Assist-feature interference under a symmetric dipole: a question of response

Question

A model of a low-index EUV mask has a narrow bright trench at x = 0 and a parallel narrow bright assist at x = d = 30 nm. It is imaged at the wavelength λ = 13.5 nm with the numerical aperture NA = 0.33. The source is a dipole of two point poles with direction sines +s and −s along x, where s = σ·NA and σ = 0.7. Lengths and sines are referred to the wafer.

The thick absorber is represented by the ratio a·exp(iψ) of the amplitude radiated by the assist to that radiated by the trench under the same incident field. The assumed values are a = 0.2 and ψ = 30°. The absorber between the openings is at first taken as black.

Find the fraction by which the assist changes the peak intensity of the trench image. Then predict, first by reasoning and then by calculation, how this fraction responds to each of the following changes, made one at a time.

A. The poles move inward to σ = 0.2.
B. Another absorber raises the relative phase to an assumed ψ = 60° at the same a.
C. The assist moves to d = 18 nm.
D. The numerical aperture rises to 0.55 at the same σ.
E. The absorber leaks. It adds a uniform background whose image field at x = 0 is in antiphase with the field of the trench and has an assumed fraction b = 0.2 of its magnitude. The amplitudes that the two openings radiate on top of this background stay the same.

Solution

1. Premises

Imaging is scalar, one-dimensional, in focus and free of aberrations. The pupil passes the spatial frequencies |f| ≤ NA/λ with equal weight. The poles have equal power and are mutually incoherent. "Narrow" means that each opening acts as a line source with a flat spectrum across the pupil. The values of a and ψ are the same for both poles and do not depend on σ, d or NA. All numbers below belong to this model.

2. The image

A pole illuminates the mask with exp(±2πi s x/λ). Relative to the trench, the assist therefore receives the extra phase ±φ, with φ = 2π s d/λ.

A line at x = 0 gives the image field ∫ exp(2πi f x) df, taken from −NA/λ to NA/λ. This equals (2NA/λ) g(v), where

g(v) = sin(v)/v,  v = 2π NA x/λ.

The assist lies at v = u = 2π NA d/λ, so that φ = σu. In units of the peak field of the trench alone, the two poles give

U±(v) = g(v) + a exp[i(ψ ± φ)] g(v − u).  (1)

The intensity I is the mean of |U₊|² and |U₋|². Since cos(ψ + φ) + cos(ψ − φ) = 2 cos ψ cos φ,

I(v) = g(v)² + 2aK g(v) g(v − u) + a² g(v − u)²,  K = cos ψ cos φ.  (2)

Because g is even and g(0) = 1, the intensity at the trench centre is 1 + 2aK g(u) + a² g(u)².

The assist also displaces the maximum. Near v = 0 we have g(v)² = 1 − v²/3 + O(v⁴), while the interference term has the slope −2aK g′(u). To leading order the maximum moves to v = −3aK g′(u) and gains 3a²K² g′(u)². The fractional change of the peak is thus

δ = δ₁ + a² [g(u)² + 3K² g′(u)²] + O(a³),  (3)

with the first-order result for a weak assist

δ₁ = 2a cos ψ · cos(2π s d/λ) · sin(u)/u.  (4)

The three factors belong to the mask, the illumination and the lens, and the sign of δ₁ is the product of their signs.

3. The starting point

Here u = 1.47π is close to 3π/2, and φ = 1.03π is close to π. The trench lies in the first negative side lobe of the assist's image field, where g ≈ −2/(3π). The oblique illumination reverses that field, since cos φ ≈ −1. With cos ψ positive, the two negative factors make the assist brighten the trench, by about

δ₁ ≈ 4a cos ψ/(3π) = 7.35 %.

Equation (4) gives 7.45 %. Each response is expressed below by the ratio ρ of the new first-order fraction to this starting value.

4. Predictions by reasoning

A. Poles inward. The mask and lens factors stay fixed, while φ falls to about 3π/10. On the way cos φ passes through zero, at σ = π/(2u) = 0.341. The illumination no longer reverses the negative side lobe, so the assist now dims the trench. We expect ρ ≈ −cos(3π/10) = -0.59.

B. Larger mask phase. The illumination and lens factors stay fixed, and ρ is the ratio of the two values of cos ψ, namely 0.58. The assist still brightens the trench, but less. Its first-order effect would vanish at ψ = π/2 and reverse between π/2 and π. The sign of ψ does not matter, because the terms in sin ψ sin φ from the two poles cancel.

C. Assist closer. The lens factor changes sign at the multiples of λ/(2NA) = 20.5 nm. The illumination factor changes sign at the odd multiples of λ/(4s) = 14.6 nm. The assist therefore brightens the trench for d between 20.5 and 40.9 nm and dims it for d between 14.6 and 20.5 nm. The new distance falls in the second interval.

Linearising each factor about its nearby zero gives sin u ≈ π − u and cos φ ≈ π/2 − φ. With the new values u = 0.880π and φ = 0.616π,

ρ ≈ (3π/2)(π/2 − φ)(π − u)/u = -0.23.

The effect is reversed and is weaker, although the assist is closer.

D. Larger aperture. At fixed σ both angles grow in proportion to NA, so u comes close to 5π/2 and φ close to 7π/4. The trench now lies in a positive side lobe, with g ≈ 2/(5π), and cos φ ≈ 1/√2 is positive too. Both factors have changed sign, so the assist still brightens the trench. The lobe is lower and the illumination factor smaller in magnitude, giving ρ ≈ (3/5)/√2 = 0.42.

E. Leaking absorber. Since σ < 1, the background wave passes the pupil and adds −b exp(±iσv) to (1). Without the assist the image is

b² + g(v)² − 2b g(v) cos(σv) = (1 − b)² − [(1 − b)/3 − bσ²] v² + O(v⁴).

The bracket equals 0.169 and is positive. The centre is therefore still a maximum, and its displacement by the assist again enters the peak intensity at second order in a.

At the centre the assist interferes with the field 1 − b in place of 1. The interference term is multiplied by 1 − b and the reference intensity by (1 − b)², so (4) is replaced by

δ₁ = 2a cos ψ cos φ · g(u)/(1 − b).  (5)

The first-order gain in intensity falls, but the fractional gain rises, with ρ = 1/(1 − b) = 1.25.

5. Calculation

The fraction δ₁ follows from (4), or from (5) in case E. The fraction δ follows without expansion in a: the mean of |U₊|² and |U₋|² is maximised numerically near v = 0 and compared with the peak of the same mask without the assist.

Case | cos φ | g(u) | δ₁ (%) | δ (%) | ρ predicted | ρ calculated
Start | -0.996 | -0.216 | 7.45 | 7.64 | 1 | 1
A | 0.605 | -0.216 | -4.52 | -4.33 | -0.59 | -0.61
B | -0.996 | -0.216 | 4.30 | 4.49 | 0.58 | 0.58
C | -0.356 | 0.133 | -1.64 | -1.43 | -0.23 | -0.22
D | 0.616 | 0.128 | 2.73 | 2.80 | 0.42 | 0.37
E | -0.996 | -0.216 | 9.31 | 9.61 | 1.25 | 1.25

Every predicted sign holds for both δ₁ and δ. The largest relative error of a predicted ratio, 16 %, occurs in case D and comes from rounding the angles. For the black absorber δ exceeds δ₁ in every row, in agreement with the positive second-order term in (3). The largest difference in the table is 0.30 percentage points.

6. Consequences for correction

At fixed σ, a and ψ, the image (2) depends on distance and aperture through the product NA·d. Changes C and D made together leave this product at its starting value and restore δ₁ = 7.45 %, although each of them alone weakens the effect. To keep its action at fixed σ, the assist must be moved in proportion to 1/NA.

Compared with the starting optics (σ = 0.7, NA = 0.33), the larger aperture NA = 0.55 gives the same curve of δ₁ against d, compressed so that the starting value moves from 30 to 18 nm. The plot shows both from (4), at λ = 13.5 nm, a = 0.2 and ψ = 30°, together with the curve for σ = 0.2 at the starting aperture. Moving the poles inward changes the shape of the curve: the zeros of the lens factor stay at 20.5 and 40.9 nm, but between them the assist now dims the trench.

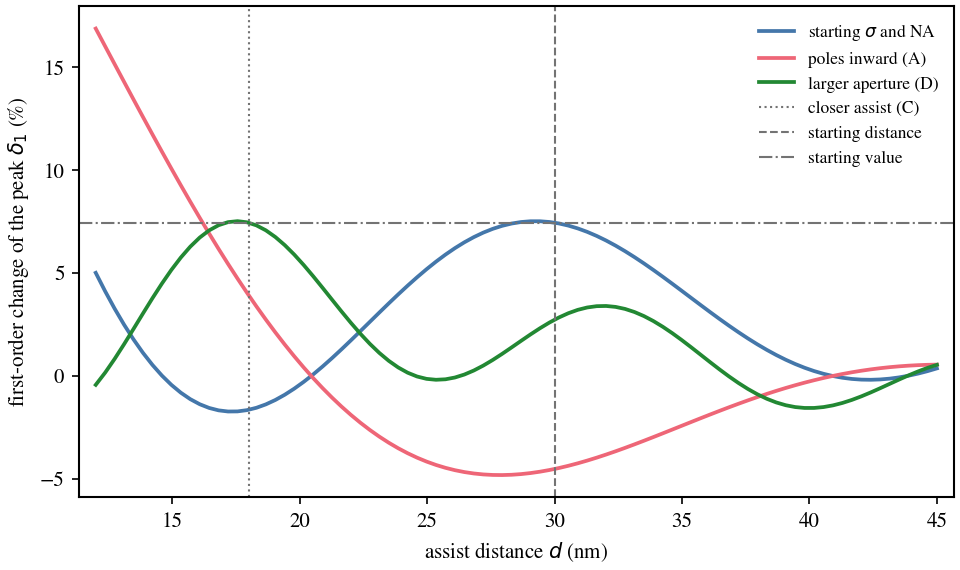

A change of mask phase that keeps the sign of cos ψ is compensated to first order by holding a cos ψ fixed. In case B this requires a = 0.346.